# Henderson junction potential and the Lewis–Sargent formula

## 1. Result and conventions

Two electrolyte solutions in the same solvent, $a$ on the left and $b$ on the right, meet in a mixing layer.

- $c_i$: concentration of ion $i$. $\Delta c_i=c_i(b)-c_i(a)$.
- $z_i$: charge number, with sign. $s_i=|z_i|/z_i=\pm1$.
- $m_i>0$: electrical mobility, the drift speed per unit field.
- $\phi$: electric potential. The field along $x$ is $-\phi'$, where a prime means $d/dx$.
- $J_i$: molar flux along $+x$, from $a$ to $b$.
- $\kappa=F\sum_i|z_i|m_ic_i$: conductivity.
- $\Lambda=\kappa/c$: molar conductivity of a 1:1 salt at concentration $c$.

**Mixture line.** Each point of the layer is a mixture of the two end solutions:

$$c_i(\xi)=c_i(a)+\xi\,\Delta c_i,\qquad 0\le\xi\le1. \tag{1}$$

Both end solutions are neutral, so each mixture is neutral.

**Henderson formula**, for $\kappa_a\neq\kappa_b$:

$$\phi_b-\phi_a=\frac{RT}{F}\;\frac{\sum_i s_im_i\,\Delta c_i}{\sum_i|z_i|m_i\,\Delta c_i}\;\ln\frac{\kappa_a}{\kappa_b}. \tag{2}$$

**Lewis–Sargent formula**, for two 1:1 salts with a common ion at equal concentration:

$$\phi_b-\phi_a=\pm\frac{RT}{F}\ln\frac{\Lambda_a}{\Lambda_b}, \tag{3}$$

with $+$ for a common anion and $-$ for a common cation.

## 2. Route 1: fluxes and zero current

**Flux law.** Diffusion and drift add:

$$J_i=-D_ic_i'-s_im_ic_i\phi'. \tag{4}$$

**Einstein relation.** In equilibrium $J_i=0$ and $c_i\propto e^{-z_iF\phi/RT}$, so $c_i'=-(z_iF/RT)\,c_i\phi'$. Equation (4) then requires

$$D_i=\frac{m_iRT}{|z_i|F}. \tag{5}$$

**Current density.** Multiply (4) by $z_iF$ and sum. From (5), $z_iFD_i=s_im_iRT$. Also $z_is_i=|z_i|$. Hence

$$j=F\sum_iz_iJ_i=-RT\sum_is_im_ic_i'-\kappa\phi'. \tag{6}$$

**Open circuit.** In a neutral one-dimensional layer, charge conservation makes $j$ uniform. With no external current, $j=0$ at each $x$:

$$\phi'=-\frac{RT}{\kappa}\sum_is_im_ic_i'. \tag{7}$$

**Integration.** On the mixture line $c_i'=\Delta c_i\,\xi'$, and with constant mobilities $\kappa=\kappa_a+\xi\,\Delta\kappa$, where $\Delta\kappa=\kappa_b-\kappa_a$. The position $x$ drops out:

$$\phi_b-\phi_a=-RT\sum_is_im_i\Delta c_i\int_0^1\frac{d\xi}{\kappa_a+\xi\,\Delta\kappa}
=-RT\,\frac{\sum_is_im_i\Delta c_i}{\Delta\kappa}\,\ln\frac{\kappa_b}{\kappa_a}.$$

Insert $\Delta\kappa=F\sum_i|z_i|m_i\Delta c_i$ and turn the logarithm over. This is (2).

**Common anion.** Solution $a$ is the salt AX and $b$ is BX, both at concentration $c$. Then

$$\Delta c_A=-c,\qquad\Delta c_B=+c,\qquad\Delta c_X=0.$$

Both sums in (2) equal $(m_B-m_A)c$, so their ratio is $+1$. Equal concentrations give $\kappa_a/\kappa_b=\Lambda_a/\Lambda_b$. This is (3) with the plus sign.

**Common cation.** The two ions that change are anions, with $s_i=-1$ and $|z_i|=1$. The ratio is $-1$, which gives (3) with the minus sign.

## 3. Route 2: work and friction under a probe current

This route uses no diffusion law. It compares the work done on the ions with the heat they lose by friction while a small probe current passes.

**Friction.** In a uniform solution, ion $i$ drifts at $v=s_im_iE$ under the force $z_iFE$ per mole. The drag per mole at velocity $v$ is therefore $|z_i|Fv/m_i$ in magnitude. With $v_i=J_i/c_i$, the heat produced per volume and time is

$$q=\sum_i\frac{|z_i|F}{m_ic_i}\,J_i^2. \tag{8}$$

**Probe current.** Let $J_i^0$ be the unknown fluxes at open circuit, so that $\sum_iz_iJ_i^0=0$. At the same composition, superpose the field $j/\kappa$. Each ion gains a drift flux:

$$J_i=J_i^0+\frac{s_im_ic_i}{\kappa}\,j=J_i^0+\frac{t_i}{z_iF}\,j,\qquad t_i=\frac{F|z_i|m_ic_i}{\kappa}. \tag{9}$$

Here $t_i$ is the transport number, and $\sum_it_i=1$. The potential gradient becomes $\phi'=\phi_0'-j/\kappa$, with $\phi_0$ the open-circuit potential.

**Energy balance.** The force per mole on ion $i$ is $-\mu_i'-z_iF\phi'$, with $\mu_i$ its chemical potential. At constant temperature and without inertia, the work of these forces becomes frictional heat:

$$\int_a^b\sum_iJ_i\left(-\mu_i'-z_iF\phi'\right)dx=\int_a^bq\,dx. \tag{10}$$

This holds for each small $j$, so the terms linear in $j$ must agree.

*Heat side.* The cross term of (8) with (9) is

$$2j\sum_i\frac{|z_i|F}{m_ic_i}\,J_i^0\,\frac{s_im_ic_i}{\kappa}=\frac{2Fj}{\kappa}\sum_iz_iJ_i^0=0.$$

The heat has no term linear in the probe current.

*Work side.* Three contributions are linear in $j$:

1. The added fluxes work against $\mu_i'$: $-j\int\sum_i\dfrac{t_i}{z_iF}\,\mu_i'\,dx$.
2. The added fluxes work in the open-circuit field. Since $\sum_iz_iF\,t_i/(z_iF)=1$, this is $-j\int\phi_0'\,dx=-j(\phi_b-\phi_a)$.
3. The open-circuit fluxes work in the added field: $\int(j/\kappa)F\sum_iz_iJ_i^0\,dx=0$.

Their sum vanishes, so at open circuit

$$\phi_b-\phi_a=-\frac1F\int_a^b\sum_i\frac{t_i}{z_i}\,d\mu_i. \tag{11}$$

An ion absent from one end solution is given a small positive concentration there, which then goes to zero. The integrand of (11) stays finite, because $t_i$ is proportional to $c_i$.

**Ideal solution.** With $d\mu_i=RT\,dc_i/c_i$ and the transport number from (9),

$$\frac{t_i}{z_i}\,d\mu_i=\frac{RTF}{\kappa}\,s_im_i\,dc_i.$$

Define the signed sum $\beta=F\sum_is_im_ic_i$, in which anions count negative. For constant mobilities, (11) becomes

$$\phi_b-\phi_a=-\frac{RT}{F}\int_a^b\frac{d\beta}{\kappa}. \tag{12}$$

**Integration.** On the mixture line $\beta$ and $\kappa$ are both linear in $\xi$. In the plane of $\kappa$ and $\beta$ the layer is a straight segment of slope $\Delta\beta/\Delta\kappa$. Thus $d\beta=(\Delta\beta/\Delta\kappa)\,d\kappa$ and

$$\phi_b-\phi_a=-\frac{RT}{F}\,\frac{\Delta\beta}{\Delta\kappa}\int_{\kappa_a}^{\kappa_b}\frac{d\kappa}{\kappa}
=\frac{RT}{F}\,\frac{\Delta\beta}{\Delta\kappa}\,\ln\frac{\kappa_a}{\kappa_b}.$$

Writing out $\Delta\beta$ and $\Delta\kappa$ gives (2).

**Common ion.** For AX against BX at equal $c$, $c_X$ is uniform on the mixture line. Only the cations contribute to $d\beta$ and $d\kappa$, so $d\beta=d\kappa$ and (12) gives $(RT/F)\ln(\kappa_a/\kappa_b)$. For a common cation, the anions alone contribute, $d\beta=-d\kappa$, and the sign changes. This is (3).

## 4. Checks on the formula

**Exchange of sides.** Swapping $a$ and $b$ reverses both sums in (2), leaves their ratio unchanged and reverses the logarithm. The potential difference changes sign, as it must.

**One salt at two concentrations.** For a 1:1 salt, $\Delta c_+=\Delta c_-$ and $\kappa_a/\kappa_b=c_a/c_b$. Then

$$\phi_b-\phi_a=\frac{RT}{F}\,(t_+-t_-)\ln\frac{c_a}{c_b}.$$

It vanishes for equal mobilities.

**Equal conductivities.** As $\kappa_b\to\kappa_a$, $\ln(\kappa_a/\kappa_b)/(\kappa_b-\kappa_a)\to-1/\kappa_a$. The limit of (2) is finite:

$$\phi_b-\phi_a\to-\frac{RT}{\kappa_a}\sum_is_im_i\,\Delta c_i.$$

## 5. Numbers: a model of HCl against KCl

Solution $a$ is a model of HCl (A = H⁺) and $b$ a model of KCl (B = K⁺), with X = Cl⁻. Both have concentration 100 mol/m³, or 0.1 M, at 298.15 K. The mobilities are assumed parameters, so the voltages below belong to the model:

| Ion | Assumed mobility, cm²/(V s) |
|---|---|
| A | 3.5 × 10⁻³ |
| B | 7 × 10⁻⁴ |
| X | 8 × 10⁻⁴ |

The definitions of section 1 give:

| Quantity | Solution $a$ | Solution $b$ |
|---|---|---|
| $\kappa$, S/m | 4.15 | 1.45 |
| $\Lambda$, S cm²/mol | 415 | 145 |

With $RT/F$ = 25.7 mV, equation (3) yields

$\phi_b-\phi_a$ = 27.1 mV.

The sign follows from the mobilities: $m_A>m_B$ makes $\Lambda_a>\Lambda_b$, so $b$ is positive. The faster cation carries positive charge toward $b$ until the field stops the net current.

**Unequal concentrations.** Raise the concentration of BX to 1000 mol/m³ and keep the rest. Equation (3) no longer applies, but (2) does. The ratio of sums is −0.346, the logarithm is −1.25, and $\phi_b-\phi_a$ = 11.1 mV. In the model, the more concentrated BX solution lowers the junction potential.

The junction potential $\phi_b-\phi_a$ from (2) is plotted against the concentration of BX, with AX held at 100 mol/m³, the temperature at 298.15 K and the mobilities as in the table. It falls steadily over the range shown and crosses the Lewis–Sargent value of 27.1 mV only where the two concentrations are equal.

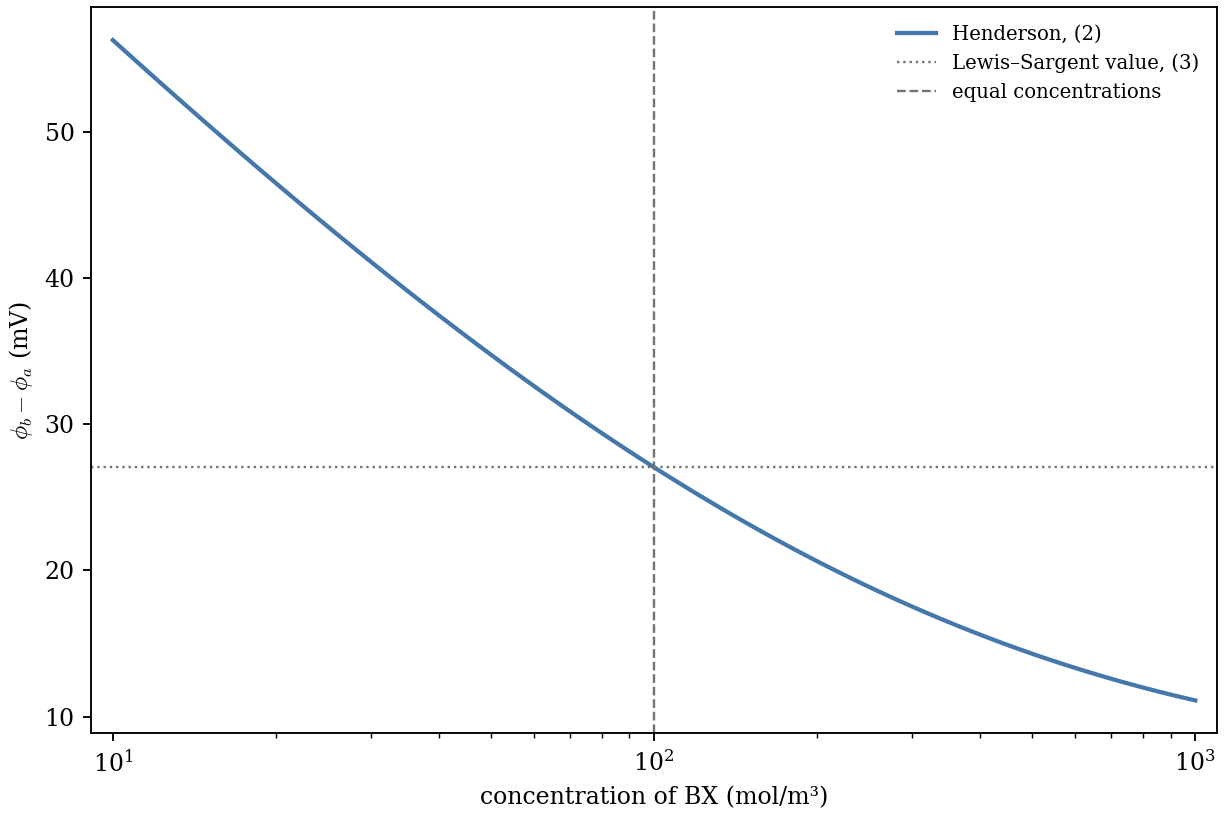

## 6. What each route assumes

**Both routes**

- Uniform temperature, one dimension, solvent at rest.
- Complete dissociation and no reactions in the layer.
- Local neutrality in place of Poisson's equation.
- Open circuit.
- Ideal solutions and composition-independent mobilities, for (2) and (3).
- The mixture line (1), for (2).

**Route 1 alone** postulates the flux law (4), with diffusion driven by the concentration gradient. It fixes $D_i$ by the Boltzmann distribution in equilibrium.

**Route 2 alone** postulates drag linear in velocity, acting separately on each ion, and the energy balance (10). Of the open-circuit fluxes, the derivation uses only their zero net charge. Ideality and constant mobilities enter after (11), so (11) itself needs neither.

**Role of the mixture line.** Within the stated premises, the spatial form $\xi(x)$ and the layer thickness do not affect (2). The set of compositions passed through does. Take the same end solutions as in the equal-concentration model, but the neutral path

$$c_A=c(1-\xi),\qquad c_B=c\,\xi^2,\qquad c_X=c(1-\xi+\xi^2).$$

Integrating (7) along it gives 30.1 mV, larger than the value on the mixture line.

**Lewis–Sargent formula from a uniform common ion.** For AX against BX at equal $c$, suppose instead that $c_X=c$ throughout. Neutrality then requires $c_A+c_B=c$, which is the mixture line itself. A uniform common ion can therefore replace assumption (1).

A steady diffusion layer between fixed end solutions meets this condition. Divide (4) by $D_i$ and sum over the 1:1 ions, using (5):

$$\sum_i\frac{J_i}{D_i}=-\sum_ic_i'-\frac{F\phi'}{RT}\sum_iz_ic_i=-\sum_ic_i'.$$

In steady state each $J_i$ is independent of $x$, so the total ion concentration is linear in $x$. Its end values are both $2c$, hence it is $2c$ throughout, and neutrality gives $c_X=c$. Equation (3) follows for this layer too.